# Appendix: The clean-wall criterion of the tungsten–halogen cycle

A hot tungsten filament and the cooler wall of a sealed lamp exchange tungsten through a gas that contains a halogen, oxygen and an inert buffer gas. The problems below derive the condition under which no tungsten collects on the wall, and apply it to a model iodine lamp with a trace of oxygen and a wall at 800 K.

## Conventions and premises

Filament and wall are long coaxial cylinders with radii $r_f<r_w$ and temperatures $T_f>T_w$. Gas species $i$ has mole fraction $x_i$ and radial molar flux density $N_i$, counted positive outward. The total molar concentration is $c$, and $N=\sum_i N_i$. One molecule of species $i$ contains $\nu_{Ei}$ atoms of element $E$. The elements are tungsten W, oxygen O, the halogen and the monatomic buffer gas A. The halogen is written I, although Problems 1 to 5 use no property of iodine. We define

$$y_i=\frac{x_i}{x_A},\qquad Y_E=\sum_i\nu_{Ei}\,y_i,\qquad \lambda=\frac{Y_W}{Y_I}. \tag{1}$$

Thus $Y_E$ counts the gas-phase atoms of $E$, in all their chemical forms, per buffer atom, and $\lambda$ is the tungsten-to-halogen ratio of the gas. The premises are these.

1. The gas is ideal, at uniform pressure $p$ and in a steady state. All fluxes are radial, and there is no buoyant convection. Growth or removal of solid is taken to leave the radii and temperatures unchanged.
2. All pairs of species have the same binary diffusion coefficient $D$, which may vary with $r$. Thermal diffusion is left out.
3. Reactions in the gas proceed at arbitrary rates. Nothing condenses in the volume, and the buffer gas does not react.
4. Tungsten metal is the sole condensed phase. Neither surface takes up or releases halogen, oxygen or buffer gas.
5. The gas touching a surface is in chemical equilibrium at the temperature of that surface, and in equilibrium with the metal wherever metal is present. On a bare wall, metal forms as soon as the gas is supersaturated.

Problems 1 and 2 use premises 1 to 4. Premise 5 enters the criterion in Problem 5.

## Problem 1. The flux law

*Show that the flux of each species is proportional to the gradient of $y_i$, without assuming that the reacting species are dilute.*

**Solution.** With a common diffusion coefficient, the Stefan–Maxwell equations for an ideal gas at uniform pressure read

$$\frac{dx_i}{dr}=\sum_j\frac{x_iN_j-x_jN_i}{cD}=\frac{x_iN-N_i}{cD},$$

so that $N_i=x_iN-cD\,dx_i/dr$. The drift term $x_iN$ has to be kept, because a reaction that changes the number of molecules, such as $\mathrm{I_2\to2\,I}$, is a source of $N$.

The buffer gas fixes this drift. It is neither produced nor consumed, so $rN_A$ is constant, and the constant is zero because the wall is impermeable. Setting $N_A=0$ gives $N=(cD/x_A)\,dx_A/dr$. Substitution yields

$$N_i=-cD\left(\frac{dx_i}{dr}-\frac{x_i}{x_A}\frac{dx_A}{dr}\right)=-cDx_A\,\frac{dy_i}{dr}. \tag{2}$$

The coefficient $cDx_A$ is positive and is the same for every species.

## Problem 2. Uniformity of the element ratios

*Find the radial profiles of $Y_I$, $Y_O$ and $\lambda$. Express the tungsten flow to the wall through the values of $\lambda$ at the two surfaces, and treat the case of a wall without deposit.*

**Solution.** Let $\omega_i$ be the net molar rate at which species $i$ is produced per unit volume. The steady-state balance is

$$\frac1r\frac{d(rN_i)}{dr}=\omega_i. \tag{3}$$

Each reaction conserves atoms, so $\sum_i\nu_{Ei}\omega_i=0$ for any rate laws. Multiplying (3) by $\nu_{Ei}$ and summing over species therefore removes the chemistry: the flow of element $E$ per unit length of the lamp, $Q_E=2\pi r\sum_i\nu_{Ei}N_i$, does not depend on $r$. Since the coefficient in (2) is common to all species, it can be taken out of the sum:

$$Q_E=-2\pi r\,cDx_A\,\frac{dY_E}{dr}.$$

Define a conductance $G$ and a stretched coordinate $s$ by

$$\frac1G=\int_{r_f}^{r_w}\frac{dr}{2\pi r\,cDx_A},\qquad s(r)=G\int_{r_f}^{r}\frac{dr'}{2\pi r'\,cDx_A}. \tag{4}$$

The coordinate rises from 0 at the filament to 1 at the wall, and $Q_E=-G\,dY_E/ds$. Every $Y_E$ is consequently linear in $s$:

$$Y_E(s)=Y_E(0)-\frac{Q_E}{G}\,s. \tag{5}$$

By premise 4, $Q_I=Q_O=0$, so $Y_I$ and $Y_O$ are uniform. Because the gas holds all of the halogen, oxygen and buffer, these two numbers equal the atom ratios with which the lamp was filled. Dividing (5) for tungsten by $Y_I$ gives

$$Q_W=G\,Y_I\,(\lambda_f-\lambda_w), \tag{6}$$

where $\lambda_f$ and $\lambda_w$ are the values in the gas at the filament and at the wall.

A wall that is bare and stays bare neither receives nor supplies tungsten. Then $Q_W=0$ and

$$\lambda(r)=\lambda_f\quad\text{for } r_f\le r\le r_w. \tag{7}$$

No chemical equilibrium was used. The reaction rates can change $G$ and the shares of the individual species, but they drop out of (7). The same flow $Q_W$ leaves the filament, so with a bare wall the filament suffers no net loss of tungsten.

## Problem 3. A cycle with a finite reaction rate

*Let tungsten occur in two species with one tungsten atom each, a vapour (1) and a carrier (2), with the other reactants in excess. Take the model rate law $\omega_2=-\omega_1=k(r)(y_1-y_2)$, with $k(r)$ such that $\kappa^2=2k\,(2\pi r/G)^2cDx_A$ is constant. At the filament let $y_1=y_0$ and $y_2=0$. At the wall let the vapour be converted completely into carrier, without deposit. (a) Find the profiles and the circulating flow. (b) Find the effect of unequal diffusivities in a dilute gas.*

**Solution.** (a) In the coordinate $s$, equations (2) and (3) become

$$\frac{d^2y_1}{ds^2}=\frac{\kappa^2}{2}(y_1-y_2)=-\frac{d^2y_2}{ds^2}.$$

The sum $y_1+y_2$ is linear in $s$. Its slope vanishes because there is no deposit, so it equals $y_0$ throughout. The difference $\Delta=y_1-y_2$ obeys $d^2\Delta/ds^2=\kappa^2\Delta$ with $\Delta(0)=y_0$ and $\Delta(1)=-y_0$. Hence

$$y_{1,2}=\frac{y_0}{2}\left[1\pm\frac{\sinh\kappa(\tfrac12-s)}{\sinh(\kappa/2)}\right].$$

The flow of vapour leaving the filament is

$$-G\,\frac{dy_1}{ds}\bigg|_{s=0}=Gy_0\,\frac{\kappa}{2}\coth\frac{\kappa}{2},$$

and the carrier returns an equal flow. This circulation is the cycle. It tends to $Gy_0$ for a slow reaction and grows as $Gy_0\kappa/2$ for a fast one, while the tungsten content $y_1+y_2$ does not depend on $\kappa$.

(b) For species dilute in the buffer gas, with diffusivities $\theta_iD$ and constant $\theta_i$, Fick's law gives $N_i=-c\,\theta_iD\,dy_i/dr$. Zero net tungsten flow now makes $\theta_1y_1+\theta_2y_2$ uniform. With the same boundary compositions, the tungsten content at the wall is $(\theta_1/\theta_2)\,y_0$ instead of $y_0$. Equal diffusivities are therefore needed for (7) to hold in general.

## Problem 4. The saturation ratio

*For a gas in internal chemical equilibrium at fixed $T$, $p$, $Y_I$ and $Y_O$, show that the activity of tungsten increases strictly with $\lambda$.*

**Solution.** In equilibrium the chemical potential of each species is the sum of the potentials $\mu_E$ of its atoms:

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{x_ip}{p^\circ}=\sum_E\nu_{Ei}\,\mu_E .$$

Here $R$ is the gas constant and $p^\circ$ the standard pressure. The tungsten activity is $a=\exp[(\mu_W-\mu_W^{\rm solid})/RT]$, with the solid metal at the same temperature and pressure as reference. The gas is supersaturated when $a>1$.

Compare two equilibrium states of different composition that share $T$, $p$, $Y_I$ and $Y_O$, and mark the second by a tilde. Form the sum $\sum_i(\tilde y_i-y_i)(\tilde\mu_i-\mu_i)/RT$ over all species, the buffer included. Written with element potentials, it contains the differences $\tilde Y_E-Y_E$, which vanish for every element except tungsten. Written with mole fractions, it contains $\ln(\tilde x_i/x_i)$. Equating the two forms gives

$$Y_I(\tilde\lambda-\lambda)\ln\frac{\tilde a}{a}=\frac1{\tilde x_A}\sum_i\tilde x_i\ln\frac{\tilde x_i}{x_i}+\frac1{x_A}\sum_i x_i\ln\frac{x_i}{\tilde x_i}. \tag{8}$$

The inequality $\ln z\ge1-1/z$, with equality at $z=1$ alone, shows that the first sum on the right exceeds $\sum_i(\tilde x_i-x_i)=0$. The second sum is positive for the same reason. Therefore $\tilde\lambda-\lambda$ and $\ln(\tilde a/a)$ have the same sign, whatever species the gas contains.

Define the saturation ratio $\lambda_s(T)$ as the value of $\lambda$ at $a=1$, for the given $p$, $Y_I$ and $Y_O$. The result is then

$$a\le1\iff\lambda\le\lambda_s(T). \tag{9}$$

## Problem 5. The clean-wall criterion

*Find the condition for a bare wall to stay bare, and the tungsten flow when the wall carries a deposit.*

**Solution.** By Problem 2 the gas has the same $Y_I$ and $Y_O$ at both surfaces, and by premise 1 the same pressure. A single function $\lambda_s(T)$ therefore describes both. The filament is solid tungsten, so premise 5 gives $\lambda_f=\lambda_s(T_f)$.

Suppose that the wall is bare. By (7) the gas touching it has $\lambda_w=\lambda_s(T_f)$. This state persists if the activity there does not exceed 1. By (9), a steady state with a clean wall thus exists if and only if

$$\boxed{\;\lambda_s(T_w)\ge\lambda_s(T_f)\;} \tag{10}$$

Suppose instead that the wall is coated with tungsten. Then $\lambda_w=\lambda_s(T_w)$, and (6) becomes

$$Q_W=G\,Y_I\,[\lambda_s(T_f)-\lambda_s(T_w)]. \tag{11}$$

If (10) fails, $Q_W$ is positive and the deposit grows. If (10) holds as a strict inequality, $Q_W$ is negative: the deposit is carried back to the filament until the wall is bare.

The geometry, the diffusion coefficient and the reaction rates in the volume enter through the positive factor $G$. They set the speed of transport and have no influence on its direction. Values of $\lambda_s$ at temperatures between $T_w$ and $T_f$ do not appear in (10).

## Problem 6. Saturation in a model tungsten–oxygen–iodine gas

*The model gas consists of the buffer, I, O and the six gaseous products in the table. It contains no binary tungsten iodide. The species list and all enthalpies and entropies are assumed, the latter as round, temperature-independent parameters, so every result obtained from them belongs to the model. With $p^\circ$ = 100 kPa, the equilibrium constants are $K=\exp(\Delta S^\circ/R-\Delta H^\circ/RT)$. Pressures in formulas are in units of $p^\circ$, and $u$ and $v$ denote the pressures of atomic iodine and atomic oxygen. The last row is used in Problem 7.*

| Reaction | $\Delta H^\circ$, assumed (kJ/mol) | $\Delta S^\circ$, assumed (J/(mol K)) | Pressure or activity of product |
|---|---|---|---|
| $\mathrm{W(s)\to W}$ | 850 | 140 | $aK_W$ |
| $\mathrm{2\,I\to I_2}$ | −150 | −100 | $K_Iu^2$ |
| $\mathrm{2\,O\to O_2}$ | −500 | −130 | $K_Ov^2$ |
| $\mathrm{W(s)+O\to WO}$ | 180 | 50 | $aK_1v$ |
| $\mathrm{W(s)+2\,O\to WO_2}$ | −420 | −70 | $aK_2v^2$ |
| $\mathrm{W(s)+2\,O+2\,I\to WO_2I_2}$ | −1140 | −340 | $aK_3u^2v^2$ |
| $\mathrm{W(s)+2\,O\to WO_2(s)}$ | −1090 | −300 | $aK_{\rm ox}v^2$ |

*With these assumed values, find $\lambda_s(T)$ for dilute reactants and a trace of oxygen, $Y_O\ll Y_I\ll1$.*

**Solution.** Introduce the element pressures $P_E=\sum_i\nu_{Ei}p_i=Y_E\,x_A\,p$, where $p_i$ is the partial pressure of species $i$. Then $\lambda=P_W/P_I$. Every reacting molecule contains at least one atom of I, O or W, so $1-x_A<Y_I+Y_O+Y_W$. In the dilute limit we set $x_A=1$, and $P_I=Y_Ip$ and $P_O=Y_Op$ are the same at both surfaces.

The iodine balance is $P_I=u+2K_Iu^2+2aK_3u^2v^2$. Its last term equals the oxygen bound in the oxyiodide, so it is at most $P_O$, a fraction $Y_O/Y_I$ of the total. We drop it in the trace limit. The remaining quadratic has the positive root

$$u=\frac{2P_I}{1+\sqrt{1+8K_IP_I}}. \tag{12}$$

The two tungsten species with two oxygen atoms can be combined through $B=K_2+K_3u^2$. The oxygen and tungsten balances are then

$$P_O=(1+aK_1)\,v+2(K_O+aB)\,v^2,\qquad P_W=a\,(K_W+K_1v+Bv^2). \tag{13}$$

At saturation $a=1$. Solving the first balance for $v$ and inserting it into the second gives

$$v=\frac{2P_O}{1+K_1+\sqrt{(1+K_1)^2+8(K_O+B)P_O}},\qquad \lambda_s=\frac{K_W+K_1v+Bv^2}{P_I}. \tag{14}$$

Without oxygen, $v=0$ and $\lambda_s=K_W/P_I$. Sublimation is endothermic in the model, so $K_W$ rises with temperature and (10) fails. The model lamp needs oxygen to keep its wall clean.

## Problem 7. Limits on the oxygen content

*(a) Find the least oxygen content that satisfies (10) when the wall binds the oxygen completely as oxyiodide. (b) Admit solid $\mathrm{WO_2}$ as a possible second condensed phase, and find an oxygen content up to which it cannot form on the clean wall.*

**Solution.** (a) Eliminating $Bv^2$ between the two balances (13) at $a=1$ gives

$$P_I\lambda_s=\frac{P_O}{2}-\delta,\qquad \delta=\frac{1-K_1}{2}\,v+K_Ov^2-K_W. \tag{15}$$

The quantity $\delta$ is the amount by which the saturated gas falls short of one tungsten atom per two oxygen atoms. Criterion (10) becomes $\delta(T_f)\ge\delta(T_w)$.

The oxygen balance implies $v\le\sqrt{P_O/2B}$. In the limit of large $B$ and vanishing $K_W$ at the wall, $\delta(T_w)$ therefore tends to zero and

$$\lambda_s(T_w)=\frac{Y_O}{2Y_I}. \tag{16}$$

The criterion reduces to $\delta(T_f)\ge0$. As a quadratic in $v$, $\delta$ is negative at $v=0$ and has one positive root. The condition is thus $v\ge v_{\min}$, or $P_O\ge P_O^{\min}$, with

$$v_{\min}=\frac{4K_W}{1-K_1+\sqrt{(1-K_1)^2+16K_OK_W}},\qquad P_O^{\min}=(1+K_1)v_{\min}+2(K_O+B)v_{\min}^2, \tag{17}$$

where all constants are taken at $T_f$.

If the terms in $v^2$ are dropped at the filament, the gas there holds the tungsten pressure $K_W+P_OK_1/(1+K_1)$, while the gas at the wall can hold $P_O/2$. For $K_1<1$ added oxygen raises the capacity at the wall faster than the load from the filament, and the two meet at

$$P_O^{\min}\approx2K_W\,\frac{1+K_1}{1-K_1}. \tag{18}$$

(b) The solid dioxide cannot form while its activity $a_{\rm ox}=aK_{\rm ox}v^2$ is at most 1. The second balance in (13) gives $aBv^2\le P_W$, so at the wall

$$a_{\rm ox}\le\frac{P_W}{P_{\rm ox}},\qquad P_{\rm ox}=\frac{B(T_w)}{K_{\rm ox}(T_w)}. \tag{19}$$

On a clean wall $P_W$ has its filament value $K_W+K_1v+Bv^2$, which increases with $v$ and hence with $P_O$. Provided that $P_{\rm ox}>K_W(T_f)$, this value reaches $P_{\rm ox}$ at

$$v_{\max}=\frac{2(P_{\rm ox}-K_W)}{K_1+\sqrt{K_1^2+4B(P_{\rm ox}-K_W)}},\qquad P_O^{\max}=(1+K_1)v_{\max}+2(K_O+B)v_{\max}^2. \tag{20}$$

All constants other than $P_{\rm ox}$ are again taken at $T_f$. The condition $P_O\le P_O^{\max}$ is sufficient to keep the dioxide off a wall that carries no tungsten deposit.

## Problem 8. An iodine lamp with its wall at 800 K

*The model lamp runs at $T_f$ = 3000 K, $T_w$ = 800 K and $p$ = 500 kPa, with $Y_I$ = 0.002 and $Y_O$ = 5 × 10⁻⁷. (a) Decide whether the wall stays free of tungsten. (b) Decide whether a tungsten surface at 2700 K, too small to disturb the gas, would gain or lose metal.*

**Solution.** (a) The element pressures are $P_I$ = 1 kPa and $P_O$ = 0.250 Pa. The two simplifications of Problem 6 change the buffer pressure by a fraction below 0.0020 and the iodine balance by a fraction of at most 2.5 × 10⁻⁴. Equations (12) and (14) give the following values.

| $T$ (K) | $\lambda_s$ | $\lambda_s/\lambda_s(T_f)$ | Share of gaseous tungsten in $\mathrm{WO_2I_2}$ |
|---|---|---|---|
| 800 | 1.25 × 10⁻⁴ | 2.02 | 1 |
| 2000 | 1.18 × 10⁻⁴ | 1.91 | 0.833 |
| 2700 | 3.86 × 10⁻⁵ | 0.624 | 2.03 × 10⁻⁵ |
| 3000 | 6.19 × 10⁻⁵ | 1 | 7.14 × 10⁻⁸ |

At the wall $K_2/K_O$ = 0.0081, whereas $B/K_O$ = 8.5 × 10²³. It is therefore the iodine term in $B$ that binds the oxygen to tungsten in the saturated gas, and $\lambda_s(T_w)$ agrees with (16) to the figures shown.

At the filament a fraction 0.759 of the oxygen is present as free atoms, which carry no tungsten, and WO holds a fraction 0.921 of the gaseous tungsten. The saturation ratio at the wall is 2.02 times that at the filament. Criterion (10) is met, and the gas has the uniform ratio $\lambda$ = 6.19 × 10⁻⁵. Solving (13) at $T_w$ for $a$ and $v$, with $P_W$ at its filament value of 0.0619 Pa, gives a tungsten activity at the wall of 1.2 × 10⁻²⁴. This is below 1, as (9) requires.

(b) By (7) the gas has $\lambda=\lambda_s(T_f)$ at every radius. At 2700 K the saturation ratio is 0.624 times this value. By (9), gas that comes to equilibrium at that temperature is supersaturated, and the small surface gains tungsten. A clean wall thus does not imply that surfaces of intermediate temperature stay free of deposit. For the same reason, the absence of condensation in the volume (premise 3) is an assumption independent of (10).

The saturation ratio passes through a minimum between the wall and filament temperatures, as the plot of $\lambda_s(T)$ for $p$ = 500 kPa, $Y_I$ = 0.002 and $Y_O$ = 5 × 10⁻⁷ shows. At the wall it lies on the plateau (16), well above the horizontal line that marks the uniform ratio $\lambda$ = 6.19 × 10⁻⁵ of the gas. A small tungsten surface gains metal in the range just below $T_f$ where the curve runs under this line, and loses metal where the curve runs above it.

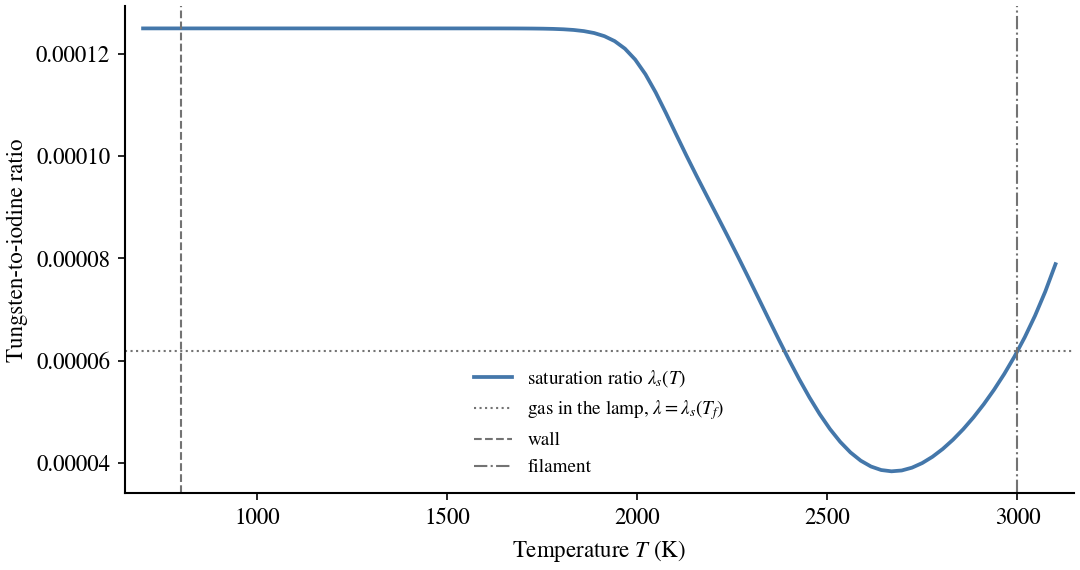

## Problem 9. Transport rates and oxygen window of the lamp

*For the lamp of Problem 8 take $r_f$ = 0.1 mm, $r_w$ = 5 mm and an assumed uniform product $cD$ = 0.001 mol/(m s). (a) Compare the rate of deposition without oxygen with the rate at which the oxygen-bearing gas removes an existing deposit. (b) Find a range of oxygen content in which the wall is free of both metal and dioxide.*

**Solution.** (a) With $x_A=1$ and uniform $cD$, equation (4) gives

$$G=\frac{2\pi cD}{\ln(r_w/r_f)},$$

which is 0.00161 mol/(m s). Without oxygen, (11) becomes $Q_W=GY_I[K_W(T_f)-K_W(T_w)]/P_I$. The model's vapour pressure at the filament is 0.00326 Pa, and the flow to the wall is 1.05 × 10⁻¹¹ mol/(m s).

With the oxygen of Problem 8 and a coated wall ($a=1$), the dioxide activity at the wall is $K_{\rm ox}v^2$ = 0.64. This is below 1, as premise 4 requires, and (11) gives $Q_W$ = −2.03 × 10⁻¹⁰ mol/(m s). The flow is directed toward the filament, and the deposit is removed 19 times as fast as it forms in the oxygen-free lamp.

(b) At the filament $K_1$ = 0.300, which is below 1. Equation (17) gives $P_O^{\min}$ = 0.0121 Pa, and the estimate (18) agrees with this to within one percent.

At the wall, (19) gives $P_{\rm ox}$ = 0.194 Pa, which exceeds the vapour pressure at the filament. Equation (20) then gives $P_O^{\max}$ = 0.790 Pa. Up to this oxygen content the dioxide activity at the filament is at most $K_{\rm ox}v_{\max}^2$ = 6.9 × 10⁻⁸, so no dioxide forms there either.

It remains to check the limit $\delta(T_w)=0$ used in (17). Since $K_1<1$ at the wall, $\delta(T_w)$ rises with $P_O$. In units of $K_W(T_f)$, the term it competes with in the criterion, it runs from −2.0 × 10⁻⁴¹ without oxygen to 4.0 × 10⁻²¹ at $P_O^{\max}$. It therefore does not affect the printed threshold.

Under premises 1 to 5 and with the assumed thermochemistry, a clean wall at 800 K stays free of both tungsten and its dioxide for $P_O$ between 0.0121 Pa and 0.790 Pa, that is, for $Y_O$ between 2.43 × 10⁻⁸ and 1.58 × 10⁻⁶. The filling $Y_O$ = 5 × 10⁻⁷ lies inside this range: it has $\lambda_s(T_w)/\lambda_s(T_f)$ = 2.02 and a dioxide activity at the wall of at most 0.32, so the wall of the model lamp stays clean.